# Carrier numbers in an isolated germanium nanocrystal

**Lecturer:** A neutral, isolated crystal of volume $V$ holds $D$ net ionised donors, $D=0,1,2,\dots$, and exchanges energy but no charge with its surroundings. Let $n$ be its number of conduction electrons and $p$ its number of holes. With $n_i$ the bulk intrinsic density and $x=n_iV$, the claim is

$$\langle n\rangle=x\,\frac{I_{D-1}(2x)}{I_D(2x)},\qquad \langle p\rangle=x\,\frac{I_{D+1}(2x)}{I_D(2x)},\qquad \langle np\rangle=x^2,\qquad \langle n\rangle\langle p\rangle<x^2 .$$

Here $I_m$ is the modified Bessel function of the first kind, with $I_{-1}=I_1$. For net acceptors, exchange $n$ and $p$.

**Student:** Why not multiply the bulk density by the volume? With $D=0$ that gives $x$ electrons and $x$ holes.

**Lecturer:** Put in numbers. Take a germanium sphere of diameter $d=$ 100 nm at 300 K. The gap is $E_g=$ 0.66 eV (compiled value, Wing 2021). For the effective densities of states I assume $N_c=$ 10¹⁹ cm⁻³ and $N_v=$ 5 × 10¹⁸ cm⁻³, so the carrier numbers below belong to this model. Then

$$n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT},\qquad V=\frac{\pi d^3}{6}$$

give $n_i=$ 2.02 × 10¹³ cm⁻³ and $x=$ 0.0106.

**Student:** So the average is a small fraction of an electron. An average may be a fraction.

**Lecturer:** It may, but ask which states produce it. If $n$ and $p$ were independent Poisson numbers of mean $x$, the state "one electron, no hole" would have probability $xe^{-2x}$. That state is charged, and an undoped isolated particle cannot enter it. Its first excited carrier state has one electron and one hole, so we must count with $n=p+D$ imposed.

## First route: counting states

**Lecturer:** Write $\beta=1/kT$. Give each conduction state of energy $E_i$ the factor $a_i=e^{-\beta E_i}$. Removing an electron from a valence state of energy $E_j$ contributes $b_j=e^{+\beta E_j}$. Spin states are counted separately. The sums of these factors are

$$A=\sum_i a_i=N_cV e^{-\beta E_c},\qquad B=\sum_j b_j=N_vV e^{+\beta E_v},$$

where $E_c$ and $E_v$ are the band edges and $E_g=E_c-E_v$. Hence

$$AB=N_cN_vV^2e^{-\beta E_g}=x^2 .$$

**Student:** Electrons are fermions. Are you about to write $A^n/n!$ as if they were classical?

**Lecturer:** Yes, and here is what that drops. The weight of $n$ electrons is the coefficient of $s^n$ in $\prod_i(1+sa_i)$, because each state is empty or filled once. For two electrons the coefficient is

$$\sum_{i<k}a_ia_k=\frac{A^2-\sum_i a_i^2}{2}.$$

The classical form $A^2/2$ drops $\sum_i a_i^2$. That sum is $A$ taken at $2\beta$. For a parabolic band $N_c\propto T^{3/2}$, so

$$\frac{\sum_i a_i^2}{A^2}=\frac{1}{2^{3/2}N_cV}.$$

The same formula with $N_v$ serves for holes. In our particle the ratio is 6.75 × 10⁻⁵ for electrons and 1.35 × 10⁻⁴ for holes. The nondegenerate model sets the weights to $A^n/n!$ and $B^p/p!$ for every $n$ and $p$.

**Student:** Then neutrality ties the two together.

**Lecturer:** It does, and the canonical partition function is a single sum:

$$Z=\sum_{p=0}^{\infty}\frac{A^{p+D}}{(p+D)!}\,\frac{B^p}{p!}
=\left(\frac{A}{x}\right)^{D}\sum_{p=0}^{\infty}\frac{x^{2p+D}}{p!\,(p+D)!}
=\left(\frac{A}{x}\right)^{D}I_D(2x).$$

The last step is the power series of $I_D$. The prefactor does not depend on $p$, so the probability of $p$ holes is

$$P_p=\frac{1}{I_D(2x)}\,\frac{x^{2p+D}}{p!\,(p+D)!}.$$

**Student:** And the averages?

**Lecturer:** Cancel one factor in a factorial each time, reading $1/(-1)!$ as zero. For electrons, $n=p+D$ cancels against $(p+D)!$:

$$\langle n\rangle=\frac{1}{I_D(2x)}\sum_{p\ge0}\frac{x^{2p+D}}{p!\,(p+D-1)!}=x\,\frac{I_{D-1}(2x)}{I_D(2x)}.$$

For holes, cancel $p$ against $p!$ and set $p=q+1$:

$$\langle p\rangle=\frac{1}{I_D(2x)}\sum_{q\ge0}\frac{x^{2q+D+2}}{q!\,(q+D+1)!}=x\,\frac{I_{D+1}(2x)}{I_D(2x)}.$$

For the product, cancel both:

$$\langle np\rangle=\frac{1}{I_D(2x)}\sum_{q\ge0}\frac{x^{2q+D+2}}{q!\,(q+D)!}=x^2 .$$

**Student:** So mass action survives. Why do you then say that $\langle n\rangle\langle p\rangle$ is smaller?

**Lecturer:** Because $n$ and $p$ rise and fall together. With $n=p+D$, their covariance is the variance of $p$:

$$\langle n\rangle\langle p\rangle=\langle np\rangle-\operatorname{Var}(p)=x^2-\operatorname{Var}(p)<x^2 .$$

The inequality is strict for $x>0$, since $P_0$ and $P_1$ are both positive.

**Student:** Now the activation energy. The density $n_i$ carries $E_g/2$. How can the particle carry $E_g$?

**Lecturer:** Define the activation energy as $E_a=-\partial\ln\langle p\rangle/\partial\beta$ with $N_c$, $N_v$, $V$ and $E_g$ held fixed. This separates the Boltzmann factor from the powers of $T$ in the densities of states. The weights depend on $x$ as $x^{2p+D}$, so

$$\frac{\partial\langle p\rangle}{\partial\ln x}=\langle p(2p+D)\rangle-\langle p\rangle\langle 2p+D\rangle=2\operatorname{Var}(p).$$

Since $\partial\ln x/\partial\beta=-E_g/2$,

$$E_a=E_g\,\frac{\operatorname{Var}(p)}{\langle p\rangle}.$$

For $D=0$ the variance is $x^2-\langle p\rangle^2$, and the Bessel series give

$$\langle n\rangle=\langle p\rangle=x^2-\frac{x^4}{2}+\dots,\qquad E_a=E_g\,\frac{x^2-\langle p\rangle^2}{\langle p\rangle}\to E_g\quad(x\to0).$$

**Student:** Does this formula return to $E_g/2$ for a large crystal?

**Lecturer:** For large $x$, $I_1(2x)/I_0(2x)=1-1/(4x)+\dots$, so $\langle p\rangle=x-1/4+\dots$. Then $x^2-\langle p\rangle^2$ grows as $x/2$, and $E_a\to E_g/2$.

## Second route: balancing pair creation and recombination

**Student:** Everything so far rests on one partition function. If I doubted it, could you reach the result without it?

**Lecturer:** Follow the pairs in time. Let thermal generation create pairs at the rate $g=G_0V$. Let each electron recombine with each hole at the rate $r=C/V$. The coefficients $G_0$ and $C$ are those of the bulk material. A particle with $p$ holes has $p+D$ electrons, so its total recombination rate is $r\,p(p+D)$.

**Student:** What fixes $g/r$?

**Lecturer:** The macroscopic crystal. There the carrier densities multiply to $n_i^2$, and generation balances recombination, so $G_0=Cn_i^2$. Therefore

$$\frac{g}{r}=\frac{G_0V^2}{C}=(n_iV)^2=x^2 .$$

**Student:** You are using bulk mass action to derive a result that differs from it. Isn't that circular?

**Lecturer:** The bulk law enters as a relation between two local coefficients. The particle's mean numbers remain unknown, and they follow from the balance of probabilities. Let $P_p$ now denote the stationary probability of $p$ holes in this process. The net flow from $p$ to $p+1$ is

$$J_p=gP_p-r(p+1)(p+1+D)P_{p+1}.$$

State $p=0$ exchanges probability with $p=1$ alone, so stationarity gives $J_0=0$. For every later state it gives $J_p=J_{p-1}$. All flows vanish, and

$$(p+1)(p+1+D)\,P_{p+1}=x^2P_p .$$

**Student:** You could iterate that and recover the earlier sum.

**Lecturer:** We can solve it without the sum. Define $G(s)=\sum_pP_ps^p$, so that $G(1)=1$ and $G'(1)=\langle p\rangle$. Multiply the balance by $s^p$ and add over $p$. With $m=p+1$ and $m(m+D)=m(m-1)+(D+1)m$, the result is

$$s\,G''+(D+1)\,G'=x^2G .$$

The substitution $G=s^{-D/2}f(u)$, $u=2x\sqrt{s}$, turns this into the modified Bessel equation of order $D$ for $f$. Its two solutions are $I_D(u)$ and $K_D(u)$. The second makes $G$ diverge at $s=0$, whereas $G(0)=P_0$ is finite. Normalising at $s=1$,

$$G(s)=s^{-D/2}\,\frac{I_D(2x\sqrt{s})}{I_D(2x)} .$$

**Student:** Then differentiate.

**Lecturer:** Use $\dfrac{d}{du}\left[u^{-D}I_D(u)\right]=u^{-D}I_{D+1}(u)$ and $du/ds=x/\sqrt{s}$. At $s=1$,

$$\langle p\rangle=G'(1)=x\,\frac{I_{D+1}(2x)}{I_D(2x)} .$$

Neutrality supplies the electrons. The recurrence $I_{D-1}(u)-I_{D+1}(u)=(2D/u)I_D(u)$ at $u=2x$ gives

$$\langle n\rangle=D+\langle p\rangle=\frac{D\,I_D(2x)+x\,I_{D+1}(2x)}{I_D(2x)}=x\,\frac{I_{D-1}(2x)}{I_D(2x)} .$$

**Student:** And the product?

**Lecturer:** Set $s=1$ in the differential equation. Its left side is

$$\langle p(p-1)\rangle+(D+1)\langle p\rangle=\langle p(p+D)\rangle=\langle np\rangle ,$$

and its right side is $x^2$. In words, the mean recombination rate $r\langle np\rangle$ equals the generation rate $g$. The mean of a product exceeds the product of the means by the covariance. Here that is

$$\operatorname{Var}(p)=G''(1)+G'(1)-[G'(1)]^2>0,$$

because the balance makes both $P_0$ and $P_1$ positive. So $\langle n\rangle\langle p\rangle<x^2$ follows here too.

**Student:** Can I see the full-gap activation in the rates?

**Lecturer:** For $D=0$ the first balance reads $P_1=x^2P_0$. When $x\ll1$, $P_0\to1$ and the pair number tends to $P_1$, hence to

$$x^2=N_cN_vV^2e^{-E_g/kT}.$$

The whole gap appears because, for $x\ll1$, the mean pair number is nearly the probability of the one-pair state, and the ratio $P_1/P_0=x^2$ carries the factor $e^{-E_g/kT}$.

## The particle in numbers

**Student:** Suppose I add a single donor. There is then about one electron, so I would expect $x^2$ holes from mass action.

**Lecturer:** Count the electrons while the hole exists. A new hole arrives with its own electron, so $n=D+1$ at that moment. For small $x$ the balance gives

$$\langle p\rangle\simeq P_1\simeq\frac{x^2}{D+1}.$$

The bulk equations $np=x^2$ and $n=p+D$, applied to mean numbers, give instead

$$p_{\rm bulk}=\sqrt{\frac{D^2}{4}+x^2}-\frac D2 ,$$

which tends to $x^2/D$ for $D\ge1$. With one donor the canonical hole number is half the bulk one in this limit. For our sphere:

| $D$ | $\langle p\rangle$ | $p_{\rm bulk}$ | $\langle n\rangle\langle p\rangle/x^2$ |
|---|---|---|---|
| 0 | 1.12 × 10⁻⁴ | 0.0106 | 1.12 × 10⁻⁴ |
| 1 | 5.60 × 10⁻⁵ | 1.12 × 10⁻⁴ | 0.500 |
| 2 | 3.74 × 10⁻⁵ | 5.60 × 10⁻⁵ | 0.667 |

The electron number is $\langle n\rangle=D+\langle p\rangle$ in each row. One donor in this volume corresponds to a density of 1.91 × 10¹⁵ cm⁻³.

**Student:** And the activation energy of the undoped sphere?

**Lecturer:** The formula for $E_a$ gives 0.660 eV, against $E_g/2=$ 0.330 eV for the bulk density. The scale of the crossover is $x=1$, reached at the diameter $d\,x^{-1/3}=$ 455 nm, with $x$ on the left taken for the original sphere. At that size the mean pair number is 0.698 instead of 1, and $E_a=$ 0.485 eV.

Diameter $d$ is varied in the plot, for an undoped sphere ($D=0$) at 300 K with the same gap and densities of states. Well below the crossover at $x=1$, the mean pair number follows $x^2$ and lies far under the bulk value $x$. Well above it, the canonical curve approaches the bulk one.

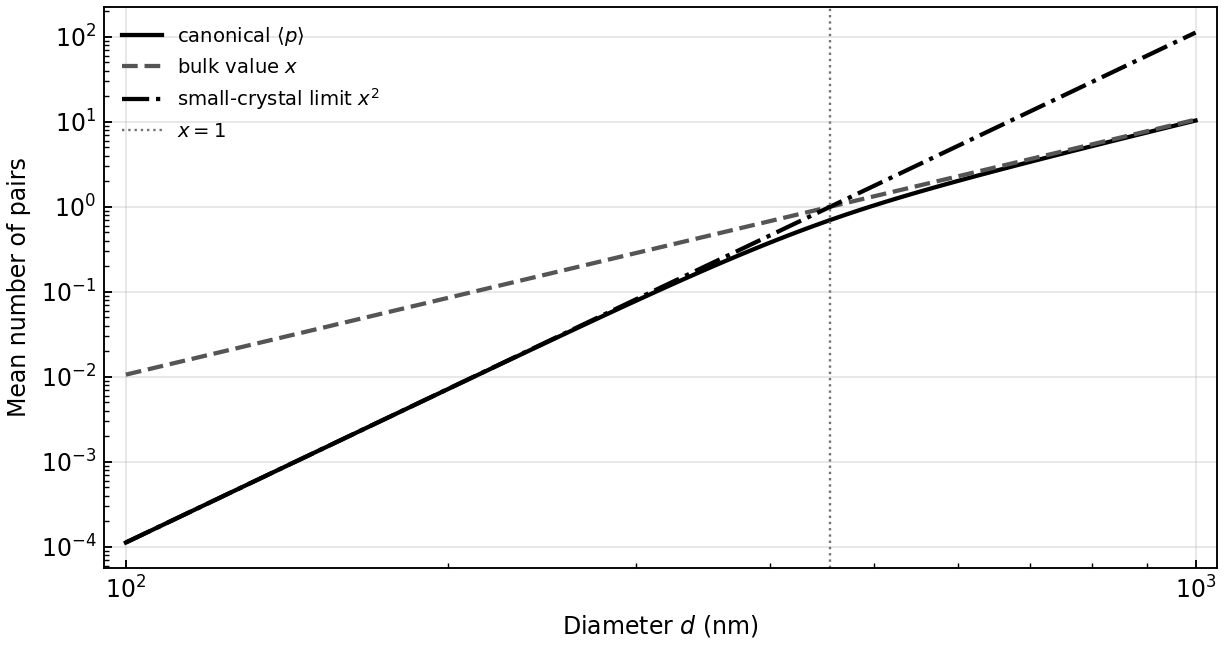

## What each route assumes

**Student:** Both routes give the same formulas. Which premises do they share?

**Lecturer:** Both take the particle as neutral and isolated, with a fixed integer $D$ of ionised donors. Both leave out surface and trap states that could hold charge. Both use the bulk $n_i$, and therefore bulk band edges and densities of states.

The counting route adds:

- thermal equilibrium in the canonical ensemble;
- carrier energies that add, with no interaction energy between carriers or with the donors;
- nondegenerate weights $A^n/n!$ and $B^p/p!$.

It needs no mechanism or rate of recombination.

The balance route adds:

- a stationary Markov process in which pairs appear and vanish one at a time;
- a generation rate independent of $p$, and one equal recombination rate for every electron–hole pair;
- bulk coefficients $G_0$ and $C$ tied together by mass action in the macroscopic crystal.

It needs no partition function for the particle. The separate values of $G_0$ and $C$ drop out, because the stationary distribution contains their ratio $n_i^2$ alone.